\section*{The renormalisation matrix in a non-orthogonal basis}

\textbf{Student:} Eliminating the small component replaces the overlap matrix $S$ by a new metric $\tilde S$. Why can't I renormalise with $\tilde S^{-1/2}S^{1/2}$ and be done?

\textbf{Lecturer:} Because your orbitals can then change when you merely rescale the basis functions. To show it, we need premises. We use Hartree atomic units, measure energies from the rest energy, and take one electron in a real local potential $v(\mathbf r)\le 0$. The $n$ two-component basis spinors $\chi_\mu$ are linearly independent, need be neither orthogonal nor normalised, and give finite integrals. We expand the large component in the $\chi_\mu$ and the small component in $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2c)$, with $\boldsymbol\sigma$ the Pauli matrices and $c$ the speed of light. The Dirac equation becomes
\begin{equation}\label{eq:dirac}
\begin{pmatrix} V & T\\ T & W/(4c^2)-T\end{pmatrix}
\begin{pmatrix} C_L\\ C_S\end{pmatrix}
=
\begin{pmatrix} S & 0\\ 0 & T/(2c^2)\end{pmatrix}
\begin{pmatrix} C_L\\ C_S\end{pmatrix}E ,
\end{equation}
where $S$, $T$, $V$ and $W$ are the matrices of $1$, $\mathbf p^2/2$, $v$ and $\boldsymbol\sigma\cdot\mathbf p\,v\,\boldsymbol\sigma\cdot\mathbf p$ between the $\chi_\mu$. Both $S$ and $T$ are positive definite, since a nonzero square-integrable spinor has positive norm and positive kinetic energy.

The last premise is that $n$ solutions lie above $-2c^2$. Their coefficients, orthonormal in the metric of \eqref{eq:dirac}, form the columns of the $n\times n$ matrices $C_L$ and $C_S$, and their energies form the diagonal matrix $E$. The decoupling matrix is $X=C_SC_L^{-1}$.

\textbf{Student:} You haven't shown that $C_L$ has an inverse.

\textbf{Lecturer:} Suppose $C_Lz=0$ for some $z\ne0$. That combination of solutions has no large component, so its small component $y=C_Sz$ is nonzero. Its mean energy is
\begin{equation}
\frac{y^\dagger\,[W/(4c^2)-T]\,y}{y^\dagger Ty/(2c^2)}
=-2c^2+\frac{y^\dagger Wy}{2\,y^\dagger Ty}\le-2c^2 ,
\end{equation}
because $v\le0$ makes $W$ negative semidefinite. But a combination of our solutions has a mean energy above $-2c^2$. Hence no such $z$ exists.

Now put $C_S=XC_L$ into \eqref{eq:dirac} and multiply from the left by the block row $(1,\;X^\dagger)$. Together with the orthonormality, this gives
\begin{equation}\label{eq:fold}
LC_L=\tilde SC_LE,\qquad C_L^\dagger\tilde SC_L=1,
\end{equation}
where
\begin{equation}\label{eq:defs}
\begin{aligned}
L&=V+TX+X^\dagger T+X^\dagger\Big(\frac{W}{4c^2}-T\Big)X,\\
\tilde S&=S+\frac{X^\dagger TX}{2c^2}.
\end{aligned}
\end{equation}
Both are Hermitian, and $\tilde S$ is positive definite because $S$ is and the added term is positive semidefinite.

\textbf{Student:} That is already a two-component equation. What is left to do?

\textbf{Lecturer:} Its solutions are orthonormal in $\tilde S$, whereas two-component functions have the overlap $S$. So we write $C_L=RC$ and demand $C^\dagger SC=1$. This demand says $S=(CC^\dagger)^{-1}$, and \eqref{eq:fold} says $\tilde S=(C_LC_L^\dagger)^{-1}$. Substituting $C=R^{-1}C_L$ turns the demand into
\begin{equation}\label{eq:cond}
R^\dagger\tilde SR=S .
\end{equation}
Multiplying the eigenvalue equation in \eqref{eq:fold} by $R^\dagger$ then yields
\begin{equation}\label{eq:h}
hC=SCE,\qquad h=R^\dagger LR .
\end{equation}
Every solution of \eqref{eq:cond} therefore reproduces the energies $E$.

\textbf{Student:} Then mine does. Take all roots of Hermitian positive definite matrices to be Hermitian positive definite. With $R_0=\tilde S^{-1/2}S^{1/2}$,
\begin{equation}
R_0^\dagger\tilde SR_0=S^{1/2}\tilde S^{-1/2}\,\tilde S\,\tilde S^{-1/2}S^{1/2}=S .
\end{equation}

\textbf{Lecturer:} Yes, your eigenvalues are right. But \eqref{eq:cond} does not fix the matrix. If $R$ solves it, substitution shows that $RU$ solves it if and only if $U^\dagger SU=S$. Such a $U$ is a unitary transformation of the functions spanned by the basis, so we still have a choice to make.

Pass to the orthonormal functions $\chi S^{-1/2}$, where $\chi$ is the row of basis spinors. There the old metric is the unit matrix and the new one is
\begin{equation}
M=S^{-1/2}\tilde SS^{-1/2},
\end{equation}
which is Hermitian and positive definite. Renormalise with $M^{-1/2}$ and transform back. From now on $R$ denotes this choice:
\begin{equation}\label{eq:R}
R=S^{-1/2}\big(S^{-1/2}\tilde SS^{-1/2}\big)^{-1/2}S^{1/2}.
\end{equation}
It satisfies \eqref{eq:cond}, since
\begin{equation}
R^\dagger\tilde SR=S^{1/2}M^{-1/2}\,M\,M^{-1/2}S^{1/2}=S .
\end{equation}

\textbf{Student:} You have singled out one orthonormal basis and used more roots of $S$ than I did. How can that depend less on the basis?

\textbf{Lecturer:} The roots of $S$ cancel. Consider
\begin{equation}
N=S^{-1}\tilde S=S^{-1/2}MS^{1/2}.
\end{equation}
I claim that $R=N^{-1/2}$.

\textbf{Student:} But $N$ need not be Hermitian. Which root do you mean?

\textbf{Lecturer:} Being similar to $M$, it is diagonalisable, with the same positive eigenvalues $m_k$. Define $N^{-1/2}$ as the matrix with the eigenvectors of $N$ and the eigenvalues $+m_k^{-1/2}$. Choose an interpolating polynomial $f$ with $f(m_k)=m_k^{-1/2}$ for all $k$. Then $N^{-1/2}=f(N)$ and $M^{-1/2}=f(M)$. For a square matrix $K$ and an invertible $P$ we have $(P^{-1}KP)^j=P^{-1}K^jP$, and so
\begin{equation}\label{eq:sim}
f(P^{-1}KP)=P^{-1}f(K)P .
\end{equation}
With $K=M$ and $P=S^{1/2}$, the right side is \eqref{eq:R}. Thus
\begin{equation}\label{eq:RN}
R=\big(S^{-1}\tilde S\big)^{-1/2}.
\end{equation}

\textbf{Student:} Now change the basis. And remember that $\tilde S$ contains $X$, which changes too.

\textbf{Lecturer:} Let $\chi'=\chi B$, with $B$ any invertible constant matrix. The small-component functions transform with the same $B$, because $\boldsymbol\sigma\cdot\mathbf p$ is linear. Then $S'=B^\dagger SB$, and likewise for $T$, $V$ and $W$. Substitution shows that the primed form of \eqref{eq:dirac} is solved by $C_L'=B^{-1}C_L$ and $C_S'=B^{-1}C_S$, with the same $E$. Therefore $X'=B^{-1}XB$. In each term of \eqref{eq:defs} the inner factors of $B$ cancel, leaving
\begin{equation}
\tilde S'=B^\dagger\tilde SB,\qquad L'=B^\dagger LB .
\end{equation}
It follows that
\begin{equation}
N'=B^{-1}S^{-1}(B^\dagger)^{-1}B^\dagger\tilde SB=B^{-1}NB .
\end{equation}
The eigenvalues are unchanged, so the same $f$ serves, and \eqref{eq:sim} gives
\begin{equation}\label{eq:cov}
R'=B^{-1}RB .
\end{equation}
This is what covariance means here. It implies
\begin{equation}
h'=B^\dagger hB,\qquad C'=B^{-1}C,\qquad \chi'C'=\chi C .
\end{equation}
Under our premises, the two-component Hamiltonian and its orbitals are thus fixed by the space that the basis spans, however we represent that space.

\textbf{Student:} My matrix might obey \eqref{eq:cov} as well. For unitary $B$ we have $(B^\dagger SB)^{1/2}=B^{-1}S^{1/2}B$, likewise for $\tilde S$, and so $R_0'=B^{-1}R_0B$.

\textbf{Lecturer:} For unitary $B$, yes. To treat general $B$, first ask when $R_0$ equals $R$. The product $SR=S^{1/2}M^{-1/2}S^{1/2}$ is Hermitian. If $R_0=R$, then $SR_0$ is Hermitian too:
\begin{equation}
S\tilde S^{-1/2}S^{1/2}=S^{1/2}\tilde S^{-1/2}S .
\end{equation}
Multiplying by $S^{-1/2}$ on both sides shows that $S^{1/2}$ commutes with $\tilde S^{-1/2}$, and hence $S$ with $\tilde S$. Conversely, if $S$ and $\tilde S$ commute, they share eigenvectors and \eqref{eq:R} reduces to $R_0$. So $R_0=R$ if and only if $S\tilde S=\tilde SS$.

Now start from a basis in which they do not commute, and take $B=S^{-1/2}$. Then $S'=1$ commutes with $\tilde S'$, so that
\begin{equation}
R_0'=R'=B^{-1}RB\ne B^{-1}R_0B .
\end{equation}
Your matrix is not covariant.

\textbf{Student:} The energies agree anyway. What could reveal the difference?

\textbf{Lecturer:} Transform your primed matrix back. The result $BR_0'B^{-1}$ solves \eqref{eq:cond}, so it equals $RU_B$ with $U_B^\dagger SU_B=S$. In the original basis your Hamiltonian is $U_B^\dagger hU_B$, and your orbital coefficients are $U_B^{-1}C$.

Take a multiplicative observable $q(\mathbf r)$, with matrix $Q_L$ between the large-component functions and $Q_S$ between the small-component functions. Its picture-changed matrix is
\begin{equation}\label{eq:pc}
Q=R^\dagger\big(Q_L+X^\dagger Q_SX\big)R .
\end{equation}
Then $C^\dagger QC=C_L^\dagger Q_LC_L+C_S^\dagger Q_SC_S$, the four-component result. If you replace $R$ by $RU_B$ in both the operator and the orbitals, $U_B$ cancels. But if you use the untransformed $Q_L$, you obtain $(U_B^{-1}C)^\dagger Q_L\,U_B^{-1}C$, in which $U_B$ remains.

\textbf{Student:} Your counterexample mixed the functions. Show me that rescaling them is enough.

\textbf{Lecturer:} Take a model of one electron on a bromine nucleus, treated as a fixed point charge, $v=-Z/r$ with $Z=35$, and use $c=137.036$. The basis consists of two unnormalised primitives $g_i=\exp(-a_ir^2)$, with assumed exponents $a_1=250$ and $a_2=2000$ in bohr$^{-2}$. Their gradients are parallel, so the spin-dependent term, which contains $\nabla g_i\times\nabla g_j$, vanishes. Each spin direction then gives the same problem with $n=2$. With $s_{ij}=a_i+a_j$, the Gaussian integrals are
\begin{equation}
\begin{aligned}
S_{ij}&=\Big(\frac{\pi}{s_{ij}}\Big)^{3/2}, &
T_{ij}&=\frac{3a_ia_j}{s_{ij}}\,S_{ij},\\
V_{ij}&=-\frac{2\pi Z}{s_{ij}}, &
W_{ij}&=-\frac{8\pi Za_ia_j}{s_{ij}^2}.
\end{aligned}
\end{equation}
For the observable $q=r^2$,
\begin{equation}
(Q_L)_{ij}=\frac{3S_{ij}}{2s_{ij}},\qquad (Q_S)_{ij}=\frac{5T_{ij}}{4c^2s_{ij}} .
\end{equation}
The roots of our $2\times2$ matrices follow from
\begin{equation}
K^{1/2}=\frac{K+\sqrt{\det K}\;1}{\sqrt{\operatorname{tr}K+2\sqrt{\det K}}},
\end{equation}
because this linear polynomial maps each of the two positive eigenvalues to its positive root.

Equation \eqref{eq:dirac} has two solutions above $-2c^2$, as required, at $E_1=-600.669$ and $E_2=1143.831$ hartree. In the unnormalised basis,
\begin{equation}
R=\begin{pmatrix} 0.99634 & 0.00339\\ -0.01248 & 0.95868\end{pmatrix},\qquad
R_0=\begin{pmatrix} 0.99516 & 0.00288\\ -0.00128 & 0.95985\end{pmatrix}.
\end{equation}
Now rescale the tight primitive with $B=\operatorname{diag}(1,\,100)$, solve the problem afresh, and transform back. The matrix $BR'B^{-1}$ reproduces $R$, whereas
\begin{equation}
BR_0'B^{-1}=\begin{pmatrix} 0.98901 & 0.00026\\ 0.05637 & 0.96584\end{pmatrix}\ne R_0 .
\end{equation}

\textbf{Student:} And if I normalise the primitives first?

\textbf{Lecturer:} That is a third scaling, $B=\operatorname{diag}(S_{11}^{-1/2},S_{22}^{-1/2})$. Here is the lowest state of the model in all three bases, in atomic units. The mean $\langle r^2\rangle$ uses the untransformed $Q_L$, and $\delta$ is the norm of the difference between the orbitals that $R_0$ and $R$ make from the same four-component solution.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & \multicolumn{2}{c}{$E_1$ from \eqref{eq:h}} & \multicolumn{2}{c}{$Z^2\langle r^2\rangle$} & \\
Primitives & with $R$ & with $R_0$ & with $R$ & with $R_0$ & $\delta$\\
\hline
unnormalised & $-600.669$ & $-600.669$ & $2.8078$ & $2.8163$ & $0.0021$\\
normalised & $-600.669$ & $-600.669$ & $2.8078$ & $2.8257$ & $0.0045$\\
rescaled & $-600.669$ & $-600.669$ & $2.8078$ & $2.8601$ & $0.0131$\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} So the energy is the same throughout, and normalising does not recover your orbital. Between the first and last rows my $\langle r^2\rangle$ changes by 1.6 per cent, although the space spanned is the same. Is your constant value then the four-component one?

\textbf{Lecturer:} No. The picture-changed operator \eqref{eq:pc} gives $Z^2\langle r^2\rangle=2.8558$ with either renormalisation. Leaving the operator untransformed causes a picture-change error, which with $R$ amounts to 1.7 per cent in all three bases. With $R_0$ that error also depends on how the primitives were scaled.

The plot below shows $Z^2\langle r^2\rangle$ of the lowest state, computed with the untransformed $Q_L$, against the factor $\lambda$ in $B=\operatorname{diag}(1,\lambda)$, for $Z=35$ and the same two exponents; normalising the primitives is equivalent to $\lambda=4.76$. With $R$ the result is a horizontal line, a fixed distance below the four-component value. With $R_0$ it moves from one plateau to another and even crosses the four-component value, although the space spanned never changes.

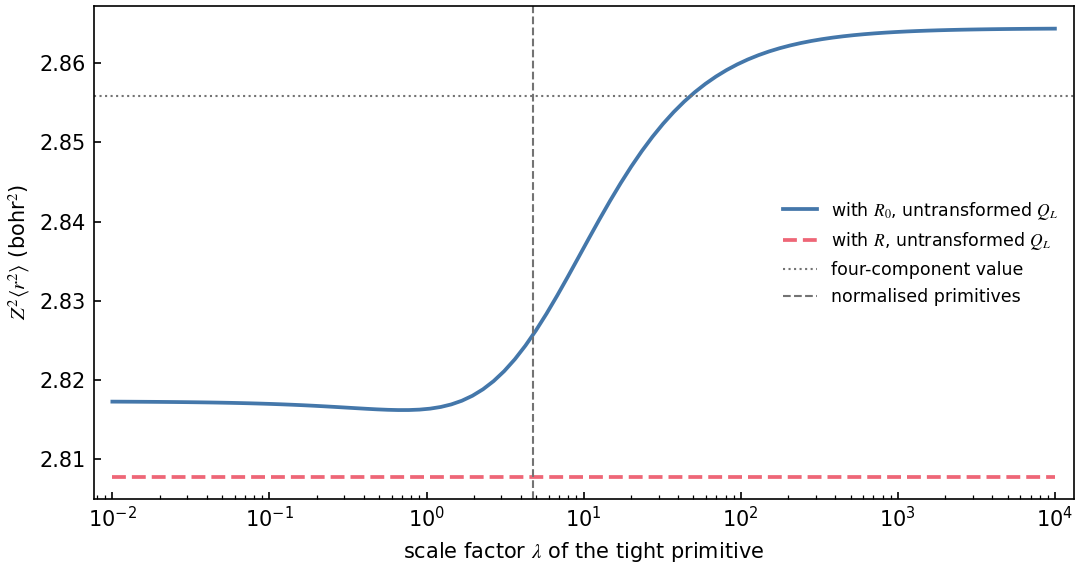

